# Corner pullback and corner radius under Gaussian blur

## Premises and conventions

A mask layout contains a right-angle corner. Its ideal exposure profile, before blur, is taken as a sharp step:

$$
M(x,y)=\begin{cases}1, & x>0 \text{ and } y>0,\\ 0, & \text{otherwise.}\end{cases}
$$

The corner lies at the origin, the clear region is the first quadrant, and exposure is measured in units of the clear level. Four premises define the model.

1. The two edges are straight and extend without end, so no other edge contributes.
2. Blur acts linearly on the exposure, as a convolution with a normalised, rotationally symmetric Gaussian,
$$
K(x,y)=\frac{1}{2\pi s^2}\exp\!\left(-\frac{x^2+y^2}{2s^2}\right).
$$
 Here $s$ is the standard deviation along each axis, not the full width at half maximum.
3. The printed contour is the curve on which the blurred exposure equals one half of the clear level.
4. The printed feature is the region in which the blurred exposure exceeds this threshold.

The *pullback* $d$ is the distance from the layout corner to the contour, measured along the diagonal $x=y$. The *corner radius* $R$ is the radius of curvature of the contour at that diagonal point.

The standard normal density and distribution function are

$$
\varphi(u)=\frac{e^{-u^2/2}}{\sqrt{2\pi}},\qquad
F(u)=\int_{-\infty}^{u}\varphi(t)\,dt=\frac12\left[1+\operatorname{erf}\!\left(\frac{u}{\sqrt2}\right)\right].
$$

## The blurred corner

The blurred exposure is the integral of the kernel over the clear quadrant:

$$
I(x,y)=\int_0^\infty\!\!\int_0^\infty K(x-x',y-y')\,dx'\,dy'.
$$

The Gaussian is a product of a function of $x-x'$ and a function of $y-y'$, and the quadrant is a product of two half-lines. The double integral therefore separates. In the first factor, substitute $t=(x-x')/s$, so that $dx'=-s\,dt$. The limits $x'=0$ and $x'\to\infty$ become $t=x/s$ and $t\to-\infty$:

$$
\int_0^\infty \frac{e^{-(x-x')^2/(2s^2)}}{\sqrt{2\pi}\,s}\,dx'
=\int_{-\infty}^{x/s}\varphi(t)\,dt=F\!\left(\frac{x}{s}\right).
$$

The second factor follows in the same way, so

$$
I(x,y)=F\!\left(\frac{x}{s}\right)F\!\left(\frac{y}{s}\right).
$$

With the scaled coordinates $u=x/s$ and $v=y/s$, the printed contour is

$$
F(u)\,F(v)=\frac12 .
$$

Since $F(u)<1$, every point of the contour has $F(v)>1/2$, hence $v>0$. By symmetry $u>0$ as well. The whole contour thus lies inside the clear quadrant. As $u\to\infty$, $F(u)\to1$ and $F(v)\to1/2$, so $v\to0$: far from the corner the contour approaches the layout edge.

At the layout corner itself, $I(0,0)=F(0)^2=1/4$. This is below the threshold, so the corner does not print.

For the opposite tone, a dark quadrant in clear surroundings, linearity gives the exposure $1-F(u)F(v)$. Setting this equal to one half gives the same contour.

## Pullback

On the diagonal $u=v=a$, the contour condition becomes $F(a)^2=1/2$. Because $F$ is positive,

$$
F(a)=\frac{1}{\sqrt2}.
$$

$F$ increases strictly and continuously from 0 to 1, so this equation has one solution. Inserting the error function gives

$$
\operatorname{erf}\!\left(\frac{a}{\sqrt2}\right)=\sqrt2-1,
\qquad a=0.5450.
$$

The contour point is $(x,y)=(as,as)$. Its distance from the origin is

$$
d=\sqrt2\,a\,s=0.771\,s .
$$

## The slope function and the nearest point

Define the logarithmic derivative of $F$,

$$
r(u)=\frac{d}{du}\ln F(u)=\frac{\varphi(u)}{F(u)} .
$$

Since $\varphi'(u)=-u\varphi(u)$ and $F'(u)=\varphi(u)$, the quotient rule gives

$$
r'(u)=\frac{-u\varphi(u)}{F(u)}-\frac{\varphi(u)^2}{F(u)^2}
=-r(u)\,[u+r(u)] .
$$

For $u>0$ both $r(u)$ and $u+r(u)$ are positive, so $r'(u)<0$ and $\ln F$ is strictly concave there.

This concavity shows that $d$ is also the shortest distance from the layout corner to the contour. Let $S$ be the closed set on which $F(u)F(v)\ge1/2$. The argument used for the contour shows that $S$ lies in the open first quadrant. There, $\ln F(u)+\ln F(v)$ is concave, and $S$ is the set on which this function is at least $-\ln2$. Hence $S$ is convex.

A closed convex set has one point nearest to the origin. Exchanging $u$ and $v$ leaves both $S$ and distances from the origin unchanged, so the nearest point must map to itself and lie on the diagonal. The diagonal points in $S$ satisfy $u=v\ge a$, and the nearest of them is $(a,a)$. Since the contour belongs to $S$ and contains this point, no contour point is closer to the corner.

## Radius of curvature

Write the contour as a function $v(u)$. Taking the logarithm of the contour condition gives

$$
\ln F(u)+\ln F(v(u))=-\ln2 .
$$

Differentiate once with respect to $u$:

$$
r(u)+r(v)\,v'=0 .
$$

At $u=v=a$ this gives $v'=-1$. Differentiate again:

$$
r'(u)+r'(v)\,(v')^2+r(v)\,v''=0 .
$$

At the diagonal point, $(v')^2=1$ and the first two terms are equal. Therefore

$$
v''=-\frac{2r'(a)}{r(a)}=2\,[a+r(a)] .
$$

The curvature of a graph in scaled coordinates is

$$
\kappa=\frac{v''}{[1+(v')^2]^{3/2}}
=\frac{2[a+r(a)]}{2^{3/2}}
=\frac{a+r(a)}{\sqrt2}.
$$

It is positive, so the centre of curvature lies on the diagonal on the clear side of the contour. Using $F(a)=1/\sqrt2$,

$$
r(a)=\sqrt2\,\varphi(a)=\frac{e^{-a^2/2}}{\sqrt\pi}.
$$

Lengths in the layout are $s$ times the scaled lengths. The radius is therefore

$$
R=\frac{s}{\kappa}
=\frac{\sqrt2\,s}{a+e^{-a^2/2}/\sqrt\pi}
=1.37\,s .
$$

Both $d$ and $R$ are proportional to $s$. Their ratio is consequently independent of the blur within this model.

## Difference from a circular fillet

The radius $R$ describes the contour locally at the diagonal. It must be distinguished from the radius $\rho$ of a circular fillet tangent to both layout edges. The centre of such a fillet is $(\rho,\rho)$, at distance $\sqrt2\rho$ from the corner, so its pullback is $(\sqrt2-1)\rho$. Matching this to $d$ gives

$$
\rho=\frac{d}{\sqrt2-1}=(\sqrt2+1)\,d=1.86\,s .
$$

This is larger than $R$. A radius inferred from the pullback by assuming a tangent fillet therefore overstates the radius of curvature at the diagonal.

The osculating circle, which has radius $R$, has its centre at distance $d+R$ from the corner. The distance of that centre from either edge is $(d+R)/\sqrt2=1.51\,s$. This exceeds $R$, so the osculating circle does not reach the layout edges.

The scaled coordinate $y/s$ is plotted against $x/s$ for the printed contour at the half-clear threshold, the lower arc of its osculating circle, and the tangent fillet with the same pullback, continued along the layout edge. All three curves touch at the diagonal point, $x/s=0.545$. Away from it the fillet runs closer to the layout edges than the contour does, while the osculating circle eventually turns back into the clear region.

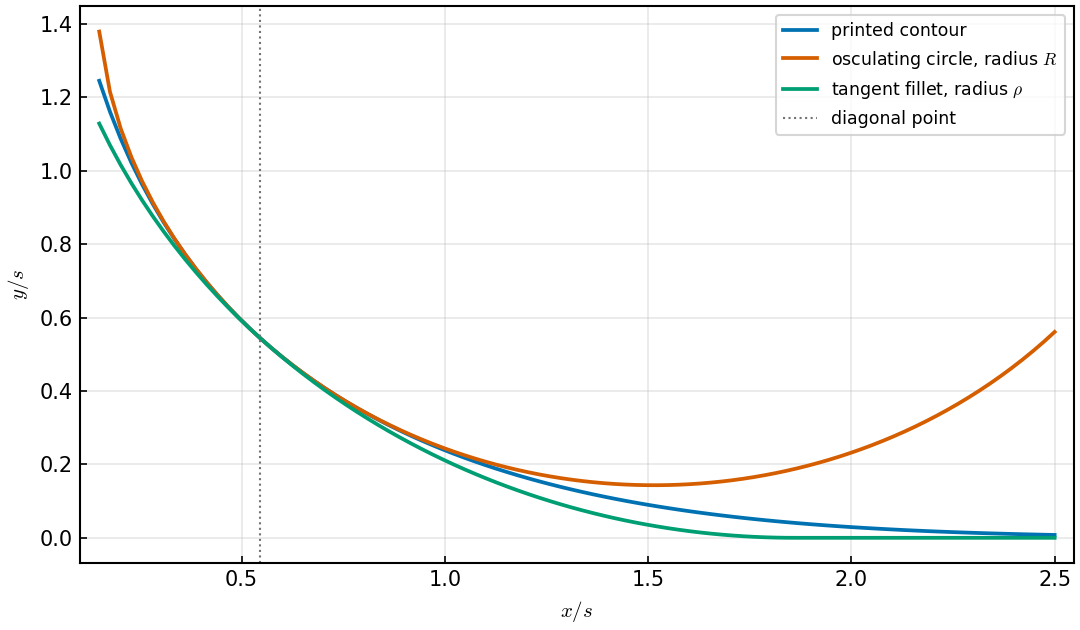

## Response to a dose change

Let the dose change by a small fraction $\varepsilon$ while the absolute threshold stays fixed. The contour condition becomes $(1+\varepsilon)I=1/2$. Let $\delta$ be the displacement of the contour along its normal, counted positive toward lower exposure, and let $G=|\nabla\ln I|$ be the logarithmic slope at the original contour. To first order,

$$
\varepsilon-G\delta=0,\qquad \delta=\frac{\varepsilon}{G}.
$$

Far along a straight edge, $I=F(y/s)$ and the original contour is at $y=0$. There

$$
G_{\text{edge}}=\frac{\varphi(0)}{sF(0)}=\frac1s\sqrt{\frac2\pi}.
$$

At the corner, the two components of $\nabla\ln I$ are both $r(a)/s$, so

$$
G_{\text{corner}}=\frac{\sqrt2\,r(a)}{s}
=\frac1s\sqrt{\frac2\pi}\,e^{-a^2/2}.
$$

The displacements for the same dose change are therefore related by

$$
\frac{\delta_{\text{corner}}}{\delta_{\text{edge}}}
=\frac{G_{\text{edge}}}{G_{\text{corner}}}
=e^{a^2/2}=1.16.
$$

The corner point moves farther than the straight edge. For a clear feature, a positive $\varepsilon$ moves the contour toward the layout corner and reduces the pullback.

## Numerical illustration: an EUV metal corner

Consider a model corner of a metal-layer feature whose clear region is exposed with extreme-ultraviolet (EUV) light. The total blur is described by one Gaussian with $s=8$ nm, and the premises above apply.

The diagonal contour point lies 4.36 nm from each layout edge. The pullback and corner radius are

$$
d=6.17\ \text{nm},\qquad
R=11.0\ \text{nm}.
$$

A tangent fillet with the same pullback would have a radius of 14.9 nm.

For a dose increase of 2 percent, the first-order outward displacement is 0.201 nm at a distant straight edge and 0.233 nm at the diagonal point. The corresponding pullback is 5.93 nm.